Spin relaxation by Johnson noise in a dot with a transverse magnetic gradient

Problem

One electron (charge −e, a single valley) moves in the plane y = 0 in a circular harmonic dot. This model of a silicon dot has the assumed parameters m = 0.2 mₑ, g = 2 and ħω₀ = 1 meV. The magnetic field is (bx, −by, B), with gradient b = 2 mT/nm and B = 0.5 T. A gate at voltage V produces a uniform electric field E = V/d along x, with an assumed length d = 1000 nm. The gate draws no current. It sits at the end of a lossless line of impedance R = 50 Ω, whose other end is matched by a resistor at temperature T.

(a) Derive the electric spin-flip matrix element to first order in b. Find the Rabi frequency for a resonant gate voltage of amplitude 1 mV.

(b) Find the relaxation time T₁ due to the Johnson noise of the line, at T = 0 and at T = 1 K. How does the rate depend on B?

(c) The electron also couples to longitudinal phonons through the energy D div u, where u is the displacement of an isotropic medium. Assume D = 10 eV, density ρ = 2300 kg/m³ and sound speed v = 9000 m/s. At T = 0 and in the dipole approximation, find the phonon rate and the field at which it equals the Johnson rate.

Solution

(a) In the plane y = 0 the magnetic field has no normal component, so it does not act on the orbital motion. The motion along z separates and stays in its ground state. With Pauli matrices σ, the rest is

H = p²/(2m) + mω₀²x²/2 + (ħω/2)σz + λxσx + eEx,

where ω = gμB·B/ħ is the Larmor frequency, μB is the Bohr magneton and λ = gμB·b/2. We take ω < ω₀. Here ω/2π = 14.0 GHz, ħω = 0.0579 meV and λ = 1.16 × 10⁻⁴ meV/nm.

Write x = ℓ(a + a†), with the oscillator ladder operators a, a† and ℓ = √[ħ/(2mω₀)] = 13.8 nm. The term λxσx connects |0↑⟩ to |1↓⟩, which lies ħ(ω₀ − ω) higher, and |0↓⟩ to |1↑⟩, which lies ħ(ω₀ + ω) higher. To first order the energies are unchanged and the two lowest states become

|+⟩ = |0↑⟩ − λℓ/[ħ(ω₀ − ω)] |1↓⟩,
|−⟩ = |0↓⟩ − λℓ/[ħ(ω₀ + ω)] |1↑⟩.

This requires the larger admixture, λℓ/[ħ(ω₀ − ω)] = 0.00170, to be much less than 1. Using ⟨0|x|1⟩ = ℓ,

⟨−|x|+⟩ = −(λℓ²/ħ)[1/(ω₀ − ω) + 1/(ω₀ + ω)] = −ξ,

ξ = λ/[m(ω₀² − ω²)].

The spin-flip element of eEx therefore has the magnitude

M = eEξ = gμB·b·eE/[2m(ω₀² − ω²)].

With m(ω₀² − ω²) = 0.00262 meV/nm², the length is ξ = 0.0443 nm. The gate voltage gives a field amplitude E = 1000 V/m, so M = 4.43 × 10⁻⁸ eV.

For a drive E cos ωt with M ≪ ħω, the rotating-wave approximation leaves a coupling M/2. The flip probability is sin²[Mt/(2ħ)], and the Rabi frequency is

f = M/h = 10.7 MHz.

(b) Seen from the gate, the matched line is a resistance R at temperature T. Define the two-sided spectrum S(ω) = ∫ dt exp(iωt)⟨V(t)V(0)⟩, so that positive frequency describes energy absorbed by the line. The quantum Nyquist theorem gives

S(ω) = 2Rħω/[1 − exp(−ħω/kT)],

where k is Boltzmann's constant. The noise couples through exV/d. For weak coupling, Fermi's golden rule gives the downward and upward rates

Γ↓ = [eξ/(ħd)]² S(ω),  Γ↑ = [eξ/(ħd)]² S(−ω).

The population difference relaxes at their sum. Since S(ω) + S(−ω) = 2Rħω coth[ħω/(2kT)],

1/T₁ = (2e²Rω/ħ)(ξ/d)² coth[ħω/(2kT)].

At T = 0 the coth equals 1. With eξ/(ħd) = 6.72 × 10¹⁰ V⁻¹ s⁻¹ and 2Rħω = 9.27 × 10⁻²² V² s, the model gives

1/T₁ = 4.19 s⁻¹,  T₁ = 239 ms.

At T = 1 K, ħω/(2kT) = 0.336 and the coth is 3.09, so

1/T₁ = 12.9 s⁻¹,  T₁ = 77.2 ms.

As B → 0, ξ tends to the finite value λ/(mω₀²). For ω ≪ ω₀ the field dependence thus comes from the noise spectrum. At T = 0, 1/T₁ ∝ B. For kT ≫ ħω the rate tends to 4RkT[eξ/(ħd)]², independent of B.

(c) In a volume L³, a phonon of wave vector q and frequency vq has the zero-point displacement √[ħ/(2ρL³vq)]. Its coupling is Dq times this displacement times exp(iq·r), up to a phase. In the dipole approximation, qℓ ≪ 1, we put exp(iq·r) ≈ 1 + iq·r. The constant and the term in z do not connect |+⟩ with |−⟩, while the term in x has an element of magnitude |qₓ|ξ. The golden rule at T = 0 gives

Γph = (2π/ħ²) ∫ [d³q/(2π)³] D²q²qₓ²ξ² [ħ/(2ρvq)] δ(vq − ω).

The angular integral of qₓ² is 4πq²/3. The radial integral sets q = ω/v and supplies a factor 1/v. Hence

Γph = D²ξ²ω⁵/(6πħρv⁷),

which is proportional to B⁵ for ω ≪ ω₀. At B = 0.5 T, where qℓ = 0.13, the model gives Γph = 1.21 s⁻¹, less than the Johnson rate. The two independent rates add, giving T₁ = 185 ms at T = 0.

Both rates contain ξ², so b, m and ω₀ cancel from their ratio. They are equal at the Larmor frequency ω* given by

ω*⁴ = 12πe²Rρv⁷/(D²d²).

The corresponding field is

B* = ħω*/(gμB) = 0.682 T,

at which qℓ = 0.18. In this model Johnson noise gives the larger rate below B*, and phonon emission gives the larger rate above B*, within the range qℓ ≪ 1.

The relaxation rate 1/T₁ is plotted against B on logarithmic axes, with b = 2 mT/nm, R = 50 Ω and the dot parameters held fixed. At T = 0 the Johnson rate grows nearly as B and the phonon rate nearly as B⁵, so their sum steepens around the crossing at B* = 0.682 T. The Johnson rate at T = 1 K lies higher than at T = 0 and is almost independent of B at low field, where kT ≫ ħω.

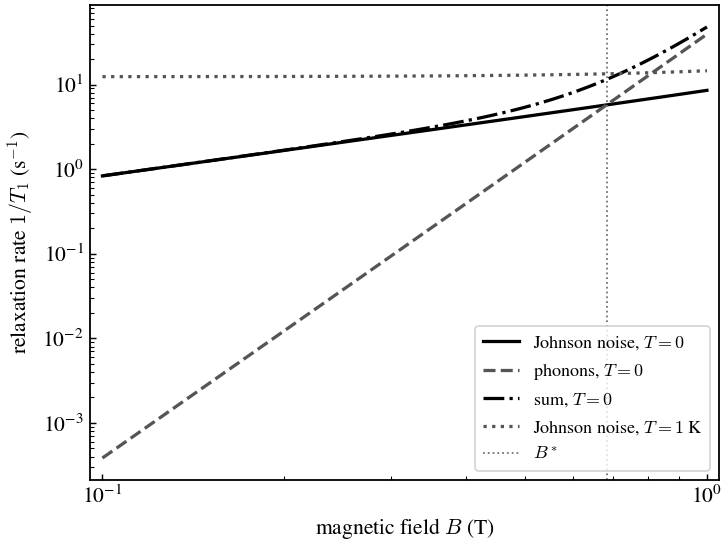

